## Crossover from cavity-wall trapping to silicide precipitation

Metal in silicon that contains cavities can occupy solution sites in the crystal, adsorption sites on the cavity walls, or a separate metal-rich phase. Minimising the Gibbs energy over these three places shows that the walls hold the metal without a precipitate as long as their coverage $\theta$ stays below a value $\theta^*$ given by

$$\frac{\theta^*}{1-\theta^*}=\exp\!\left(\frac{E_b-E_s}{kT}\right),$$

where $E_b$ is the binding energy to the wall and $E_s$ the solution energy from the metal-rich phase, both defined below.

### Premises and conventions

1. The wafer is closed to metal and has uniform temperature $T$ and pressure. Metal moves freely between the three places, so that equilibrium is the minimum of the Gibbs energy at fixed total metal content.
2. All amounts are numbers per unit volume of wafer. There are $N_s$ solution sites and $N_w$ wall sites. Each site holds at most one metal atom, all sites of a kind are equivalent, and atoms on different sites do not interact. The number of sites does not change with the metal content.
3. The metal-rich phase is called the silicide below, whether it is a solid compound or a metal–silicon melt. It exchanges silicon with the crystal at the fixed chemical potential of pure crystalline silicon. Its surface and strain energies are left out.
4. The zero of Gibbs energy is a metal atom on a given, isolated solution site. An atom on a given wall site has the Gibbs energy $-E_b$, and an atom in the silicide has $-E_s$, with the silicon it binds already charged at its chemical potential. Thus $E_b$ is the cost of moving an atom from the wall into solution, and $E_s$ the cost of moving it from the silicide into solution. Both include vibrational entropy and exclude the entropy of distributing atoms over sites.

Premise 3 makes the Gibbs energy of the silicide proportional to the metal in it. At fixed temperature, pressure and silicon chemical potential, the composition of the phase is the one that minimises the cost per metal atom, and this composition does not depend on the amount of the phase.

The variables are the occupied fraction $x$ of solution sites, the occupied fraction $\theta$ of wall sites, and the density $p\ge 0$ of metal atoms in the silicide. With total metal density $C$, conservation reads

$$N_s x+N_w\theta+p=C .$$

### Step 1: entropy of distribution

Placing $n$ indistinguishable atoms on $N$ sites is possible in $N!/[n!(N-n)!]$ ways. For large $n$ and $N-n$, Stirling's formula $\ln n!= n\ln n-n+O(\ln n)$ gives, with $u=n/N$,

$$\ln\frac{N!}{n!(N-n)!}= -N s(u)+O(\ln N),\qquad s(u)=u\ln u+(1-u)\ln(1-u).$$

The correction per site vanishes as $N\to\infty$, and the macroscopic limit is taken from here on. The distribution therefore contributes $+kT N s(u)$ to the Gibbs energy. The first two derivatives of $s$ are

$$s'(u)=\ln\frac{u}{1-u},\qquad s''(u)=\frac{1}{u(1-u)}>0 .$$

Hence $s$ is strictly convex. Its slope tends to $-\infty$ at $u=0$ and to $+\infty$ at $u=1$.

### Step 2: Gibbs energy of the three places

The premises give the Gibbs energy per unit volume, apart from the constant contribution of the silicon,

$$g=kT N_s s(x)+N_w\left[kT s(\theta)-E_b\theta\right]-E_s p .$$

Conservation eliminates $p=C-N_sx-N_w\theta$:

$$g=-E_sC+N_s\left[kT s(x)+E_s x\right]+N_w\left[kT s(\theta)-(E_b-E_s)\theta\right].$$

The function separates into a part in $x$ and a part in $\theta$, each strictly convex. The two variables remain linked by the condition $p\ge0$, that is, $N_sx+N_w\theta\le C$.

### Step 3: state in equilibrium with silicide

Setting the derivatives with respect to $x$ and $\theta$ to zero gives the unique minimum of $g$ when the condition $p\ge 0$ is disregarded:

$$\frac{x^*}{1-x^*}=e^{-E_s/kT},\qquad \frac{\theta^*}{1-\theta^*}=e^{(E_b-E_s)/kT}.$$

This state contains the metal density

$$C^*=N_sx^*+N_w\theta^*$$

outside the silicide. If $C\ge C^*$, the state satisfies $p\ge0$ and is the equilibrium, with

$$p=C-C^* .$$

Metal added beyond $C^*$ goes entirely into the silicide, while the wall coverage stays at $\theta^*$ and the dissolved fraction at $x^*$.

### Step 4: state without silicide

Let $0<C<C^*$, and suppose that the minimum had $p>0$. Then $x$ and $\theta$ could each be varied slightly without violating $p\ge0$. Neither could equal 0 or 1, because the infinite slopes of $s$ there would let an inward step lower $g$. The point would thus be a local minimum of a strictly convex function, and so its unique global minimum $(x^*,\theta^*)$. That state needs the density $C^*>C$ outside the silicide, which contradicts $p>0$. Therefore $p=0$ for every $C<C^*$.

With $p=0$, conservation gives $dx/d\theta=-N_w/N_s$, and the first expression for $g$ yields

$$\frac{dg}{d\theta}=N_w\left[kT\ln\frac{\theta}{1-\theta}-E_b-kT\ln\frac{x}{1-x}\right].$$

This slope tends to $-\infty$ at the lower end of the permitted range of $\theta$, where $\theta\to0$ or $x\to1$. It tends to $+\infty$ at the upper end, where $\theta\to1$ or $x\to0$. The minimum lies between the ends, where the slope vanishes:

$$\frac{x}{1-x}=\frac{\theta}{1-\theta}\,e^{-E_b/kT}.$$

By this relation $x$ increases with $\theta$, and so does the total $C=N_sx+N_w\theta$. Inserting $\theta=\theta^*$ gives $x/(1-x)=e^{-E_s/kT}$, hence $x=x^*$ and $C=C^*$. For states without silicide, the three statements $C<C^*$, $\theta<\theta^*$ and $x<x^*$ are therefore equivalent. This proves the crossover condition, and it has not required the solution to be dilute.

### Step 5: dilute solution

Let $c=N_sx$ be the dissolved concentration. For $x\ll1$ the ratio $x/(1-x)$ is replaced by $x$, and the equilibrium with the walls becomes

$$c=N_s\,\frac{\theta}{1-\theta}\,e^{-E_b/kT}.$$

The same replacement in the equilibrium with silicide gives the solubility

$$C_s=N_s\,e^{-E_s/kT}.$$

To find the error, write $y=x/(1-x)$, so that $x=y/(1+y)$. The dilute form uses $y$ in place of $x$ and overstates it by the relative amount $(y-x)/x=y$. At a given coverage up to the crossover, $y\le e^{-E_s/kT}$, which bounds this error.

The ratio of the two concentrations is the saturation ratio

$$\frac{c}{C_s}=\frac{\theta}{1-\theta}\,e^{-(E_b-E_s)/kT}
=\frac{\theta\,(1-\theta^*)}{\theta^*(1-\theta)} .$$

It is below 1 for $\theta<\theta^*$ and reaches 1 at the crossover. The site density $N_s$ cancels, because both equilibria refer to the same dissolved atoms.

### Step 6: consequences for coverage and temperature

Solving the crossover condition for the coverage gives

$$\theta^*=\frac{1}{1+e^{-(E_b-E_s)/kT}} .$$

If $E_b>E_s$, the crossover lies above half coverage. If $E_b=E_s$, it lies at half coverage. If $E_b<E_s$, it lies below half coverage but remains positive, so sufficiently sparse coverage still keeps the solution below saturation. In that case the entropy of choosing among many empty wall sites outweighs the weaker binding.

For $E_b$ and $E_s$ independent of temperature, differentiation gives

$$\frac{d\theta^*}{dT}=-\frac{E_b-E_s}{kT^2}\,\theta^*(1-\theta^*) .$$

Cooling then raises the crossover coverage when $E_b>E_s$ and lowers it when $E_b<E_s$.

### Step 7: coverage from the total metal content

Below the crossover, the dilute relation and conservation determine the coverage. With $K=N_se^{-E_b/kT}$,

$$C=\frac{K\theta}{1-\theta}+N_w\theta .$$

Multiplication by $1-\theta$ and collection of terms give

$$N_w\theta^2-(N_w+K+C)\theta+C=0 .$$

The left side equals $C>0$ at $\theta=0$ and $-K<0$ at $\theta=1$, and it is positive again for large $\theta$. One root lies between 0 and 1 and the other above 1. The physical root is therefore the smaller one, which can be written as

$$\theta=\frac{2C}{N_w+K+C+\sqrt{(N_w+K+C)^2-4N_wC}} .$$

For a wafer of thickness $W$ with $m$ spherical cavities of radius $r$ per unit wafer area and $\sigma$ adsorption sites per unit wall area, the wall-site density averaged over the wafer is

$$N_w=\frac{4\pi r^2m\sigma}{W}.$$

A metal load $Q$ per unit wafer area corresponds to $C=Q/W$. In the dilute form, silicide appears when the load exceeds

$$Q^*=W\left(C_s+N_w\theta^*\right).$$

### Numerical illustration: a model of gold on cavity walls

Consider a model of gold in silicon at 900 °C, that is, $T=$ 1173.15 K and $kT=$ 0.101 eV. The wafer is 0.725 mm thick and carries a gold load $Q=$ 2 × 10¹⁵ $\mathrm{cm^{-2}}$. The remaining parameters are assumed, and the results belong to this model.

| Assumed parameter | Value |
|---|---|
| Solution-site density $N_s$ | 5 × 10²² $\mathrm{cm^{-3}}$ |
| Wall binding energy $E_b$ | 2.0 eV |
| Solution energy $E_s$ | 1.8 eV |
| Wall-site density $\sigma$ | 7 × 10¹⁴ $\mathrm{cm^{-2}}$ |
| Cavity radius $r$ | 10 nm |
| Cavities per wafer area $m$ | 5 × 10¹¹ $\mathrm{cm^{-2}}$ |

**Crossover.** The energy difference gives $\theta^*/(1-\theta^*)=$ 7.23, hence $\theta^*=$ 0.879. The solubility is $C_s=$ 9.25 × 10¹⁴ $\mathrm{cm^{-3}}$. The bound on the relative error of the dilute form is $e^{-E_s/kT}=$ 1.85 × 10⁻⁸.

**Capacity.** The cavities supply $N_w=$ 6.07 × 10¹⁶ $\mathrm{cm^{-3}}$ wall sites, averaged over the wafer. Silicide therefore appears above the load $Q^*=$ 3.93 × 10¹⁵ $\mathrm{cm^{-2}}$.

**State at the given load.** The load corresponds to $C=$ 2.76 × 10¹⁶ $\mathrm{cm^{-3}}$, and $K=$ 1.28 × 10¹⁴ $\mathrm{cm^{-3}}$. The quadratic equation gives $\theta=$ 0.453. The walls hold a fraction 0.9962 of the gold, and the dissolved concentration is $c=$ 1.06 × 10¹⁴ $\mathrm{cm^{-3}}$.

The saturation ratio is $c/C_s=$ 0.115. Since $\theta<\theta^*$ and $Q<Q^*$, the equilibrium state of the model contains no metal-rich precipitate: the gold is shared between the cavity walls and an undersaturated solution.

The wall coverage $\theta$ and the saturation ratio $c/C_s$ both stop rising at the load $Q^*$, where silicide appears. They are plotted against the gold load $Q$ at 900 °C, with the wafer thickness and the assumed parameters of the table held fixed. Below $Q^*$ the coverage grows almost in proportion to the load, while the saturation ratio starts low and climbs ever more steeply towards 1.

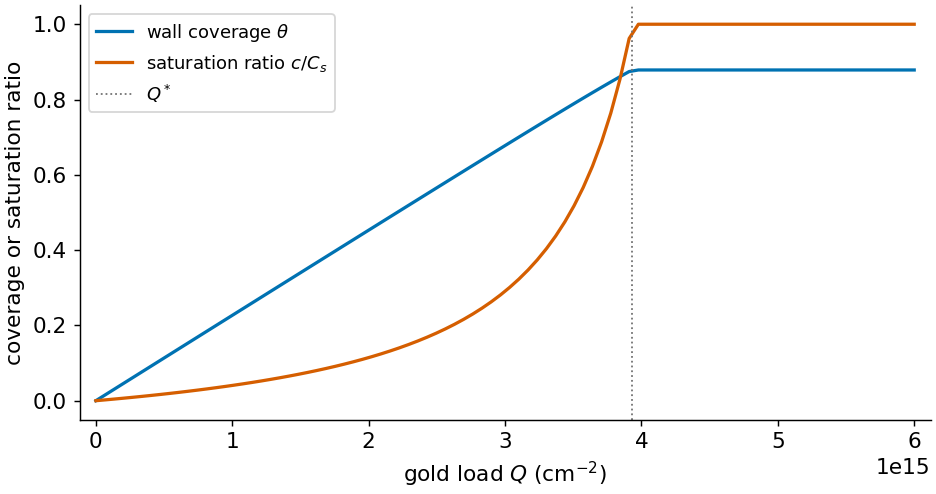

